Recoil energy spectrum for an unscreened Coulomb collision: where do 1/T² and M₁/M₂ come from?

I want the energy spectrum of the silicon recoils struck by 3 MeV boron ions, treating each collision as classical scattering of two bare point charges. My target formula, in Gaussian units, is

dσ/dT = π (M₁/M₂) Z₁² Z₂² e⁴ / (E T²), for 0 < T ≤ 4 M₁M₂E/(M₁ + M₂)².

Here index 1 is the ion, index 2 is the struck atom, E is the ion energy and T is the recoil energy. How does this follow from Newton's laws? Why does the ion mass stand in the numerator, and why does the power law hold right up to the largest T? I would also like to know how the recoils above 10 keV share out their number and their energy.

ANSWER

The plan is to find T as a function of the impact parameter b. The area of the disc inside b then gives the cross-section.

Premises and conventions

(a) The ion and the struck atom are point particles with masses M₁, M₂ and charges Z₁e, Z₂e. Their motion is classical and nonrelativistic.

(b) They interact through the repulsive potential K/r, with K = Z₁Z₂e² in Gaussian units. There is no screening. In SI quantities, the Gaussian e² is the elementary charge squared divided by 4πε₀.

(c) The struck atom is initially at rest and free. No other force acts, and no energy goes into internal excitation.

(d) Far before the collision the ion has speed v and energy E = M₁v²/2. The beam is uniform across its area, so impact parameters between b and b + db contribute the area 2πb db.

I write M = M₁ + M₂ and μ = M₁M₂/M. The angle θ is the deflection of the relative velocity, which is also the scattering angle in the centre-of-mass frame.

Step 1. Recoil energy in terms of θ

Let r = r₁ − r₂ be the relative position and u = dr/dt the relative velocity. The centre of mass moves at the constant velocity M₁v/M, where v is the initial ion velocity. The velocity of the struck atom is therefore

v₂ = (M₁/M)(v − u).

Initially u = v, which gives v₂ = 0 as required. Long after the collision u has a new direction but its old magnitude v, because the potential energy vanishes at both ends and the relative energy is conserved. (Step 2 shows that the particles do separate.) With an angle θ between v and the final u,

|v − u|² = 2v²(1 − cos θ) = 4v² sin²(θ/2).

The recoil energy is M₂v₂²/2, so

T = 2M₂(M₁/M)² v² sin²(θ/2).

Replacing v² by 2E/M₁ gives

T = Tₘ sin²(θ/2), Tₘ = 4M₁M₂E/M².   (1)

This step used the conservation laws. The Coulomb force enters through the relation between θ and b.

Step 2. The particles separate

The relative motion obeys

μ du/dt = K r̂/r²,   (2)

where r̂ is the unit vector along r. Energy conservation reads

K/r = μ(v² − u²)/2.

Differentiate r² twice, use (2), and then insert this value of K/r:

d²(r²)/dt² = 2[u² + K/(μr)] = u² + v² ≥ v².

Thus r² eventually grows at least quadratically in time. The force then falls at least as fast as 1/t², so its time integral converges and u tends to a fixed vector. Its magnitude is v because K/r tends to zero. At late times r points along this final velocity.

Step 3. Deflection in the Coulomb field

The force is central, so angular momentum is conserved and the motion lies in a plane. Put the x axis along the initial velocity and let the incoming path approach the line y = b, with b > 0. Let φ be the polar angle of r.

At the start r points along −x, so φ = π. The y component of (2) is positive while y is positive. Since y starts at b with zero transverse velocity, y keeps growing. Hence φ stays between 0 and π, and the final transverse velocity is positive. By Step 2 the final value of φ equals θ, so 0 < θ < π.

The angular momentum about the z axis is

μr² dφ/dt = −μvb.

The minus sign says that φ decreases from π to θ. Solving for 1/r² and inserting it in (2) gives

du/dt = −[K/(μvb)] r̂ dφ/dt.

The distance r has dropped out. This is the special property of the inverse-square force used here: the change of velocity depends on the angle swept, with a constant factor. Define the length

b₀ = K/(μv²).

The y component of r̂ is sin φ, and the y component of u rises from 0 to v sin θ. Integrating over the collision,

v sin θ = −(v b₀/b) ∫ from π to θ of sin φ dφ = (v b₀/b)(1 + cos θ).

Since 1 + cos θ is not zero for 0 < θ < π, division is allowed. With sin θ/(1 + cos θ) = tan(θ/2),

tan(θ/2) = b₀/b.   (3)

For b = 0 the particles move on one line and the relative velocity reverses. Then θ = π, which is the limit of (3) as b tends to zero.

Step 4. From impact parameter to recoil energy

From (3),

sin²(θ/2) = tan²(θ/2)/[1 + tan²(θ/2)] = b₀²/(b² + b₀²).

Equation (1) becomes

T = Tₘ b₀²/(b² + b₀²).   (4)

A head-on collision gives T = Tₘ. As b grows, T falls steadily towards zero without reaching it at finite b. This establishes the range 0 < T ≤ Tₘ.

Solving (4) for b² gives

b² = b₀²Tₘ/T − b₀².   (5)

Because T decreases with b, all recoils with energy at least T come from the disc of radius b(T). Its area is the integrated cross-section:

σ(≥T) = πb² = πb₀²(Tₘ/T − 1).   (6)

The differential cross-section is defined as a positive quantity per unit recoil energy. It is minus the derivative of (6), since σ(≥T) decreases as T rises:

dσ/dT = πb₀²Tₘ/T².   (7)

Step 5. Put in the masses and the energy

First,

μv² = (M₁M₂/M)(2E/M₁) = 2M₂E/M,

so

b₀ = KM/(2M₂E).

Then

b₀²Tₘ = [K²M²/(4M₂²E²)] × [4M₁M₂E/M²] = K²M₁/(M₂E).

The total mass M cancels. Inserting this product in (7), with K = Z₁Z₂e², gives

dσ/dT = π (M₁/M₂) Z₁² Z₂² e⁴/(E T²), 0 < T ≤ 4M₁M₂E/(M₁ + M₂)².   (8)

This is the formula you asked about. For T > Tₘ the differential cross-section is zero.

The same result through the scattering angle

The angular distribution provides a second route from (3) to (7). Since b = b₀ cot(θ/2), the cross-section per unit solid angle in the centre-of-mass frame is

dσ/dΩ = (b/sin θ)|db/dθ| = b₀²/[4 sin⁴(θ/2)].

By (1), dT = (Tₘ/2) sin θ dθ. A ring of solid angle is therefore

dΩ = 2π sin θ dθ = (4π/Tₘ) dT.

Equal intervals of T correspond to equal solid angles. Using sin⁴(θ/2) = T²/Tₘ²,

dσ/dT = (4π/Tₘ) × b₀²Tₘ²/(4T²) = πb₀²Tₘ/T²,

which agrees with (7).

Why the ion mass is in the numerator

Write E as M₁v²/2 in (8):

dσ/dT = 2πK²/(M₂v²T²).

At a fixed speed, the ion mass no longer appears in the height of the spectrum. It remains in the upper limit Tₘ. At a fixed energy, a heavier ion is slower, and the factor 1/v² = M₁/(2E) raises the spectrum. That is the origin of the M₁ in the numerator.

Why the power law reaches the upper limit

Equation (5) says that b² is a constant times 1/T, minus the constant b₀². The subtraction matters for close collisions and makes b vanish at T = Tₘ. It does not depend on T, however, so differentiation removes it. The spectrum keeps the form 1/T² up to its end, where it stops abruptly.

Number and energy above a threshold

Let C = π(M₁/M₂)K²/E, so that dσ/dT = C/T². For a threshold T₁ with 0 < T₁ < Tₘ,

σ(≥T₁) = ∫ from T₁ to Tₘ of C/T² dT = C(1/T₁ − 1/Tₘ).   (9)

This grows without bound as T₁ tends to zero, since arbitrarily distant collisions then count. A positive threshold is therefore needed for a finite number of recoils. The energy-weighted integral is

S(≥T₁) = ∫ from T₁ to Tₘ of T(C/T²) dT = C ln(Tₘ/T₁).   (10)

The mean energy of recoils above the threshold is the ratio of (10) to (9):

⟨T⟩ = ln(Tₘ/T₁)/(1/T₁ − 1/Tₘ).   (11)

For a second threshold T₂ between T₁ and Tₘ, the shares of the recoils and of their energy that lie above T₂ are

number share = (1/T₂ − 1/Tₘ)/(1/T₁ − 1/Tₘ),
energy share = ln(Tₘ/T₂)/ln(Tₘ/T₁).   (12)

The constant C cancels in both shares.

Numerical illustration: boron on silicon

Take E = 3 MeV, Z₁ = 5, Z₂ = 14, M₁ = 11.009 amu and M₂ = 28.086 amu. The thresholds are T₁ = 10 keV and T₂ = 100 keV. The numbers describe single collisions under premises (a) to (d), at the stated ion energy.

From (1), the largest recoil energy is

Tₘ = 2.43 MeV.

The Coulomb length is

b₀ = 2.34 × 10⁻⁵ nm,

and the strength of the spectrum is

C = 0.00417 eV nm².

At the lower threshold,

dσ/dT = C/T₁² = 4.17 × 10⁻¹¹ nm²/eV.

Equation (9) gives the cross-section for a recoil of at least 10 keV:

σ(≥T₁) = 4.15 × 10⁻⁷ nm².

This is a disc of radius 3.64 × 10⁻⁴ nm around the silicon nucleus. An ion aimed inside the disc transfers at least 10 keV, and an ion aimed outside it transfers less.

The mean energy of these recoils, from (11), is 55.1 keV. From (12), the recoils above 100 keV make up 9.63 percent of the number and carry 58.1 percent of the energy. So fewer than a tenth of the recoils above the lower threshold carry more than half of their combined energy. The number integral has the integrand C/T², while the energy integral has the extra factor T and so the integrand C/T, which gives the rare hard collisions their larger share.

Equation (12) is plotted here against the second threshold T₂, for 3 MeV boron ions on silicon with T₁ fixed at 10 keV. The number share drops steeply just above T₁, while the energy share falls along a straight line on the logarithmic energy axis. Between T₁ and Tₘ the energy share is always the larger of the two.

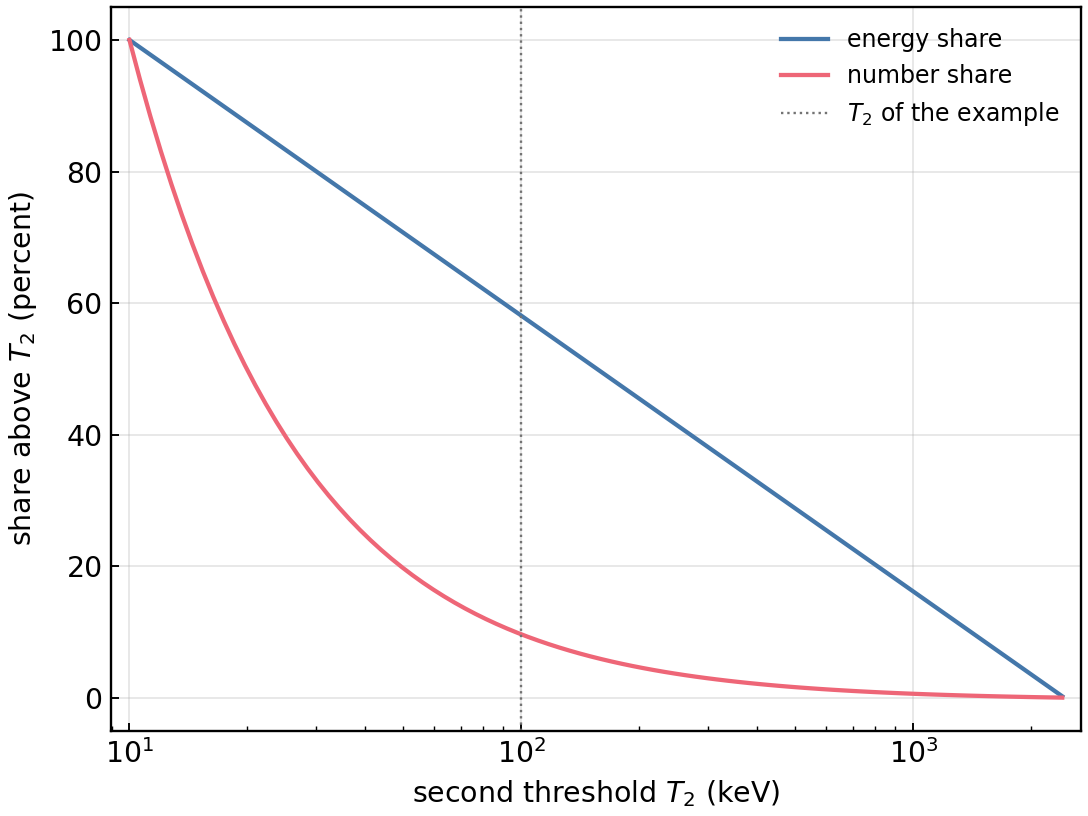

